# Barrier height and grain size from the mobility of a polysilicon film

## Model and conventions

Model of an n-type laser-crystallised polysilicon film:

- Plane grain boundaries, spacing $L$, perpendicular to the current.
- Nondegenerate electrons, isotropic mass $m$, density $n$ in the flat-band grain interior.
- Barrier $E_B>0$, measured from the interior band edge to the barrier top. $E_B$, $L$ and $m$ are independent of temperature.
- Ballistic passage over the barrier, no tunnelling. All voltage drops at the boundaries.
- $q>0$ is the elementary charge, $F$ the magnitude of the mean field, $V=FL$ the voltage per boundary. Mobility is defined by $J=qn\mu F$, with the interior density $n$.

**One-way flux.** Electrons with $mv_x^2/2>E_B$ cross:

$$\Phi=n\int_{\sqrt{2E_B/m}}^{\infty}v_x\sqrt{\frac{m}{2\pi kT}}\,e^{-mv_x^2/2kT}\,dv_x
=n\sqrt{\frac{kT}{2\pi m}}\,e^{-E_B/kT}.$$

**Net current.** Let $V$ lower the barrier by $qV/2$ from one side and raise it by $qV/2$ from the other:

$$J=2q\Phi\sinh\frac{qV}{2kT}\simeq\frac{q^2V}{kT}\Phi\qquad(qV\ll2kT).$$

Insert $V=FL$ and divide by $qnF$:

$$\boxed{\mu=\frac{qL}{\sqrt{2\pi mkT}}\,e^{-E_B/kT}}$$

## Problem

The readings below are made for the exercise and rounded as data are. Each $\mu$ is a measured conductivity divided by $qn$.

| $T$ (K) | $\mu$ (cm² V⁻¹ s⁻¹) |
|---|---|
| 200 | 205 |
| 250 | 257 |
| 300 | 299 |
| 350 | 326 |
| 400 | 343 |

Given:

- Independent fractional standard error per reading, rounding included: $s=$ 1 %.
- Fractional standard error of $n$: $s_n=$ 4 %, common to all rows and independent of the row errors.
- Mean field: 100 V/cm.
- Assumed mass: $m=$ 0.3 $m_e$.

Find $E_B$ and $L$ with their standard errors.

## Inference

**Linearise.** With $\ell_0=1$ nm, set

$$x_i=\frac1{kT_i},\qquad y_i=\ln\frac{\mu_i\sqrt{2\pi mkT_i}}{q\ell_0}.$$

The model becomes $y=a-E_Bx$, with $a=\ln(L/\ell_0)$.

**Why the root stays in $y$.** Since $\mu\propto x^{1/2}e^{-E_Bx}$,

$$-\frac{d\ln\mu}{dx}=E_B-\frac{kT}{2}.$$

The local slope of $\ln\mu$ alone therefore understates the barrier by $kT/2$, which is 12.9 meV at 300 K.

**Least squares.** Equal fractional errors in $\mu$ give equal errors in $y$ to first order, hence equal weights. With bars for means over the five rows and $S=\sum_i(x_i-\bar x)^2$,

$$E_B=-\frac1S\sum_i(x_i-\bar x)\,y_i,\qquad a=\bar y+E_B\bar x,\qquad L=\ell_0e^a.$$

Numbers: $\bar x=$ 41.1 eV⁻¹, $S=$ 530 eV⁻², and

- $E_B=$ 29.9 meV
- $L=$ 49.7 nm

## How the errors carry through

**Barrier.** The estimate is linear in $y$:

$$\delta E_B=-\frac1S\sum_i(x_i-\bar x)\,\delta y_i.$$

Independent row errors add in squares:

$$\sigma_E^2=\frac{s^2}{S^2}\sum_i(x_i-\bar x)^2=\frac{s^2}{S}.$$

A common error in $n$ shifts all $y_i$ equally. It cancels here because $\sum_i(x_i-\bar x)=0$.

**Grain size.** For the same reason the row errors of $\bar y$ and $E_B$ are uncorrelated. From $a=\bar y+E_B\bar x$, with the common error added,

$$\left(\frac{\sigma_L}{L}\right)^2=s^2\left(\frac15+\frac{\bar x^2}{S}\right)+s_n^2.$$

The term $\bar x^2/S$ comes from extrapolating to $x=0$.

| Contribution to $\sigma_L/L$ | Value (%) |
|---|---|
| row errors | 1.84 |
| common error in $n$ | 4 |
| total | 4.40 |

**Correlation.** The row errors give $\mathrm{cov}(a,E_B)=s^2\bar x/S>0$: a barrier inferred too high goes with a grain inferred too large. Their correlation coefficient is 0.970.

**Mass.** The data fix $L/\sqrt m$, not $L$ and $m$ separately. At fixed data,

$$\frac{\delta L}{L}=\frac12\frac{\delta m}{m},\qquad \delta E_B=0.$$

The error quoted for $L$ holds at the assumed mass.

## Result and checks

$$E_B\pm\sigma_E:$$

29.9 ± 0.4 meV

$$L\pm\sigma_L:$$

49.7 ± 2.2 nm

**Fit.** Mobilities recomputed from the inferred parameters:

| $T$ (K) | data (cm² V⁻¹ s⁻¹) | model (cm² V⁻¹ s⁻¹) |
|---|---|---|
| 200 | 205 | 204.6 |
| 250 | 257 | 258.8 |
| 300 | 299 | 297.6 |
| 350 | 326 | 325.0 |
| 400 | 343 | 344.0 |

The sum of squared residuals in $y$, divided by $s^2$, is 0.918. Its expectation for five rows and two fitted parameters is 3, so the scatter does not exceed what the stated row errors predict.

The plot below shows the five readings as $y$ against $x=1/kT$, with the fitted line continued to $x=0$, at the assumed mass $m=$ 0.3 $m_e$. The readings lie close to the line, whose slope is $-E_B$. They begin only at $x=$ 29.0 eV⁻¹, so the intercept $a=\ln(L/\ell_0)$ is reached by extrapolation.

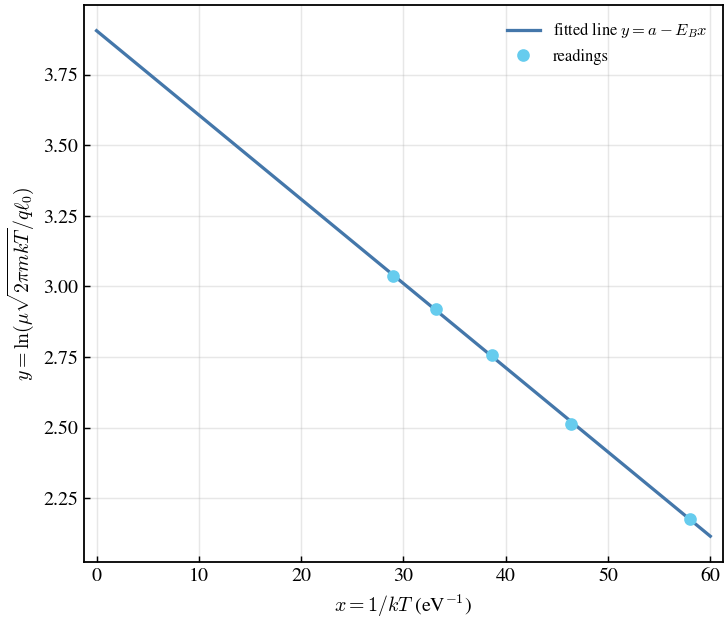

**Small voltage.** The inferred $L$ gives $V=FL=$ 0.497 mV per boundary. At 200 K, the coldest row, $z=qV/2kT=$ 0.0144. Linearising $\sinh z$ changes the current by the fraction $\sinh z/z-1=$ 3.47 × 10⁻⁵, below the row error $s$.